\section*{Bell and Wigner inequalities from perfect anticorrelation}

\subsection*{Two ion qubits in the singlet}

Model each of two $^{40}$Ca ions as a two-level system with basis $|0\rangle,|1\rangle$, where $\sigma_z|0\rangle=|0\rangle$ and $\sigma_z|1\rangle=-|1\rangle$. Preparation and measurement are taken to be free of error. A setting is a unit vector $\mathbf x$ on the Bloch sphere. Measuring $\mathbf x\cdot\boldsymbol\sigma$ gives $s=\pm1$, with projector $(1+s\,\mathbf x\cdot\boldsymbol\sigma)/2$.

Let $P(s,t|\mathbf x,\mathbf y)$ be the probability that ion 1 gives $s$ along $\mathbf x$ and ion 2 gives $t$ along $\mathbf y$. Define
\begin{equation}
P(\mathbf x+,\mathbf y+)=P(+,+|\mathbf x,\mathbf y),\qquad
E(\mathbf x,\mathbf y)=\sum_{s,t}st\,P(s,t|\mathbf x,\mathbf y).
\end{equation}
The ions are prepared in the singlet
\begin{equation}
|\Psi\rangle=\frac{|01\rangle-|10\rangle}{\sqrt2}.
\end{equation}
Each reduced state is half the identity, and $(1\otimes\sigma_j)|\Psi\rangle=-(\sigma_j\otimes1)|\Psi\rangle$. Hence single-ion means vanish and $\langle\sigma_i\otimes\sigma_j\rangle=-\tfrac12\,\mathrm{tr}(\sigma_i\sigma_j)=-\delta_{ij}$. The Born rule gives
\begin{equation}\label{eq:singlet}
P(s,t|\mathbf x,\mathbf y)=\frac{1-st\,\mathbf x\cdot\mathbf y}{4}.
\end{equation}
With $\theta_{xy}$ the angle between the settings,
\begin{equation}\label{eq:quantum}
P(\mathbf x+,\mathbf y+)=\tfrac12\sin^2\frac{\theta_{xy}}{2},\qquad
E(\mathbf x,\mathbf y)=-\cos\theta_{xy}.
\end{equation}
For equal settings the two outcomes are opposite with probability one.

\subsection*{Predetermined values}

Both ions choose among the same three directions $\mathbf a,\mathbf b,\mathbf c$. A hidden-variable model describes the pair by a variable $\lambda$ with probability measure $\mu$. Impose three premises.
\begin{enumerate}
\item Locality: given $\lambda$, the joint probability factorises as $p_1(s|\mathbf x,\lambda)\,p_2(t|\mathbf y,\lambda)$, each factor independent of the other ion's setting.
\item Measurement independence: $\mu$ does not depend on the settings.
\item Perfect anticorrelation: $P(+,+|\mathbf x,\mathbf x)=P(-,-|\mathbf x,\mathbf x)=0$ for each setting.
\end{enumerate}
Premises 1 and 2 give
\begin{equation}
P(s,t|\mathbf x,\mathbf y)=\int d\mu(\lambda)\,p_1(s|\mathbf x,\lambda)\,p_2(t|\mathbf y,\lambda).
\end{equation}
Fix $\mathbf x$ and put $u=p_1(+|\mathbf x,\lambda)$, $v=p_2(+|\mathbf x,\lambda)$. By premise 3 the non-negative functions $uv$ and $(1-u)(1-v)$ have zero integral, so for almost every $\lambda$
\begin{equation}
uv=0,\qquad (1-u)(1-v)=0.
\end{equation}
Subtraction gives $u+v=1$, and then $u(1-u)=0$. Thus $(u,v)$ is $(1,0)$ or $(0,1)$, and $\lambda$ fixes the outcomes $A_x$ of ion 1 and $B_x$ of ion 2:
\begin{equation}\label{eq:values}
A_x(\lambda)=\pm1,\qquad B_x(\lambda)=-A_x(\lambda).
\end{equation}
The three exceptional sets, one per setting, have a union of measure zero. So $A_a,A_b,A_c$ are defined together for almost every $\lambda$. Predetermined values are a consequence of the premises.

\subsection*{The eight-class model}

Sort $\lambda$ by the triple $(A_a,A_b,A_c)$. The eight classes have weights $w_{+++},\dots,w_{---}$, non-negative and summing to one, which fix every joint probability. By \eqref{eq:values}, the outcome $+$ on ion 2 along $\mathbf y$ means $A_y=-1$. Therefore
\begin{equation}
\begin{aligned}
P(\mathbf a+,\mathbf b+)&=w_{+-+}+w_{+--},\\
P(\mathbf b+,\mathbf c+)&=w_{++-}+w_{-+-},\\
P(\mathbf a+,\mathbf c+)&=w_{++-}+w_{+--}.
\end{aligned}
\end{equation}
Pair each triple with its negative, and label the pair by the setting whose value differs from the other two, or by $0$ if all agree:
\begin{equation}
\begin{aligned}
q_0&=w_{+++}+w_{---},& q_a&=w_{-++}+w_{+--},\\
q_b&=w_{+-+}+w_{-+-},& q_c&=w_{++-}+w_{--+}.
\end{aligned}
\end{equation}
Adding the first two probabilities and subtracting the third gives \emph{Wigner's inequality},
\begin{equation}\label{eq:wigner}
\Delta_W\equiv P(\mathbf a+,\mathbf b+)+P(\mathbf b+,\mathbf c+)-P(\mathbf a+,\mathbf c+)=q_b\ge0.
\end{equation}
The correlations are $E(\mathbf x,\mathbf y)=-\int d\mu\,A_xA_y$. Together with normalisation,
\begin{equation}\label{eq:linear}
\begin{pmatrix}1\\E(\mathbf a,\mathbf b)\\E(\mathbf b,\mathbf c)\\E(\mathbf a,\mathbf c)\end{pmatrix}
=\begin{pmatrix}1&1&1&1\\-1&1&1&-1\\-1&-1&1&1\\-1&1&-1&1\end{pmatrix}
\begin{pmatrix}q_0\\q_a\\q_b\\q_c\end{pmatrix}.
\end{equation}
Hence $1+E(\mathbf b,\mathbf c)=2(q_b+q_c)$ and $E(\mathbf a,\mathbf b)-E(\mathbf a,\mathbf c)=2(q_b-q_c)$. This gives \emph{Bell's 1964 inequality},
\begin{equation}\label{eq:bell}
\Delta_B\equiv1+E(\mathbf b,\mathbf c)-|E(\mathbf a,\mathbf b)-E(\mathbf a,\mathbf c)|=4\min(q_b,q_c)\ge0.
\end{equation}
Wigner's inequality states that one pair weight is non-negative; Bell's states it for two.

\subsection*{Solving for the singlet}

The rows of the matrix in \eqref{eq:linear} are orthogonal with squared length 4, so its inverse is its transpose divided by 4. Insert $E(\mathbf x,\mathbf y)=-\mathbf x\cdot\mathbf y$. For example, $4q_b=1-\mathbf a\cdot\mathbf b-\mathbf b\cdot\mathbf c+\mathbf a\cdot\mathbf c$. Completing squares, the weights that the singlet requires are
\begin{equation}\label{eq:weights}
\begin{aligned}
q_0&=\frac{|\mathbf a+\mathbf b+\mathbf c|^2-1}{8},&
q_a&=\frac{|\mathbf b+\mathbf c-\mathbf a|^2-1}{8},\\
q_b&=\frac{|\mathbf a-\mathbf b+\mathbf c|^2-1}{8},&
q_c&=\frac{|\mathbf a+\mathbf b-\mathbf c|^2-1}{8}.
\end{aligned}
\end{equation}
Evaluated with \eqref{eq:singlet}, the two combinations are still $\Delta_W=q_b$ and $\Delta_B=4\min(q_b,q_c)$, but these $q$ can be negative.

Take coplanar directions $\mathbf a,\mathbf b,\mathbf c$ at angles $0,\theta,2\theta$, with $0\le\theta\le\pi$. Then
\begin{equation}
P(\mathbf a+,\mathbf b+)=P(\mathbf b+,\mathbf c+)=\tfrac12\sin^2\frac\theta2,\qquad
P(\mathbf a+,\mathbf c+)=\tfrac12\sin^2\theta,
\end{equation}
and
\begin{equation}
\begin{aligned}
q_0&=\tfrac12\cos\theta\,(1+\cos\theta),\\
q_a&=q_c=\tfrac12\sin^2\theta,\\
q_b&=-\tfrac12\cos\theta\,(1-\cos\theta).
\end{aligned}
\end{equation}
For $0<\theta<\pi/2$, $q_b<0$ and both inequalities are violated. For $\pi/2<\theta<\pi$ both hold, but $q_0<0$. Reversing $\mathbf b$ exchanges $q_0$ and $q_b$ in \eqref{eq:weights}, so the violation then appears for the triple $\mathbf a,-\mathbf b,\mathbf c$.

The angle $\theta$ runs over its whole range in the plot of the required weights for these coplanar directions, where the horizontal line at zero is the classical lower limit set by premises 1--3. Except at $\theta=0$, $\pi/2$ and $\pi$, exactly one weight lies below this line. The curves of $q_b$ and $q_0$ are mirror images about $\theta=\pi/2$ and reach their minimum of $-1/8$ at $60^\circ$ and $120^\circ$, respectively.

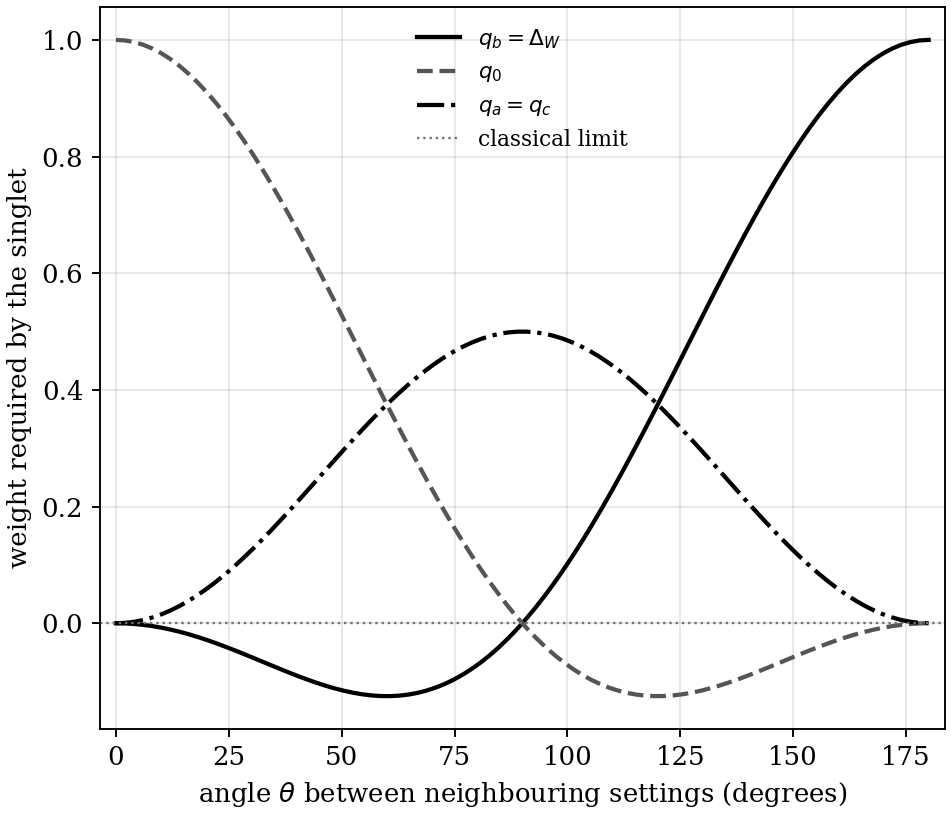

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$\theta$ & $P(\mathbf a+,\mathbf b+)$ & $P(\mathbf a+,\mathbf c+)$ & $\Delta_W$ & $\Delta_B$ & $q_0$\\
\hline
$30^\circ$ & $0.033$ & $0.125$ & $-0.058$ & $-0.232$ & $0.808$\\
$45^\circ$ & $0.073$ & $0.250$ & $-0.104$ & $-0.414$ & $0.604$\\
$60^\circ$ & $0.125$ & $0.375$ & $-0.125$ & $-0.500$ & $0.375$\\
$75^\circ$ & $0.185$ & $0.467$ & $-0.096$ & $-0.384$ & $0.163$\\
$120^\circ$ & $0.375$ & $0.375$ & $0.375$ & $1.500$ & $-0.125$\\
\hline
\end{tabular}
\end{center}

For directions at $0^\circ$, $60^\circ$ and $120^\circ$ the singlet gives
\begin{equation}
P(\mathbf a+,\mathbf c+)=\tfrac38>\tfrac14=P(\mathbf a+,\mathbf b+)+P(\mathbf b+,\mathbf c+),
\end{equation}
\begin{equation}
|E(\mathbf a,\mathbf b)-E(\mathbf a,\mathbf c)|=1>\tfrac12=1+E(\mathbf b,\mathbf c).
\end{equation}
The required weights are $q_0=q_a=q_c=3/8$ and $q_b=-1/8$. By \eqref{eq:weights}, no weight falls below $-1/8$ for any three directions, coplanar or not. The value $q_b=-1/8$ requires $\mathbf b=\mathbf a+\mathbf c$, which is this configuration. It therefore gives the singlet's largest violation of both inequalities.

At these directions, suppose a model obeying premises 1--3 matches each of the three probabilities in \eqref{eq:wigner} to within $\epsilon$. Then $0\le\Delta_W\le-1/8+3\epsilon$, so
\begin{equation}
\epsilon\ge\tfrac1{24}\approx0.0417.
\end{equation}
The bound is reached by $w_{+-+}=w_{-+-}=0$ with the other six weights equal to $1/6$. This model gives $1/6,\,1/6,\,1/3$ in place of the singlet's $1/8,\,1/8,\,3/8$.

\subsection*{Comparison with the general statement}

Let the settings range over any set of directions and $\lambda$ over any probability space. Under premises 1--3, \eqref{eq:values} holds for every triple of settings. Since $A_b^2=1$ and $1-A_bA_c\ge0$,
\begin{equation}
\begin{aligned}
|E(\mathbf a,\mathbf b)-E(\mathbf a,\mathbf c)|
&=\left|\int d\mu\,A_aA_b\,(1-A_bA_c)\right|\\
&\le\int d\mu\,(1-A_bA_c)=1+E(\mathbf b,\mathbf c).
\end{aligned}
\end{equation}
Likewise, if $A_a=+1$ and $A_c=-1$, then either $(A_a,A_b)=(+,-)$ or $(A_b,A_c)=(+,-)$. Taking measures,
\begin{equation}
P(\mathbf a+,\mathbf c+)\le P(\mathbf a+,\mathbf b+)+P(\mathbf b+,\mathbf c+).
\end{equation}
These are \eqref{eq:bell} and \eqref{eq:wigner}. The eight-class model gives the same bounds and identifies each margin with a weight.

It also gives a converse. If all four $q$ in \eqref{eq:weights} are non-negative, split each equally between its two triples. Single-ion means then vanish and $E(\mathbf x,\mathbf y)=-\mathbf x\cdot\mathbf y$ for all nine pairs of settings. The means and the correlation determine the joint distribution of two $\pm1$ outcomes, so \eqref{eq:singlet} is reproduced. Thus the singlet statistics on three shared directions have a model obeying premises 1 and 2 if and only if all four $q$ are non-negative.

Three is the smallest number of shared directions that gives a contradiction. With two, the classes $(A_a,A_b)=(\alpha,\beta)$ can be given the non-negative weights $(1+\alpha\beta\,\mathbf a\cdot\mathbf b)/4$, which reproduce \eqref{eq:singlet} at every angle.

The singlet satisfies premise 3. Its statistics at $0^\circ$, $60^\circ$ and $120^\circ$ therefore exclude every model that satisfies both locality and measurement independence.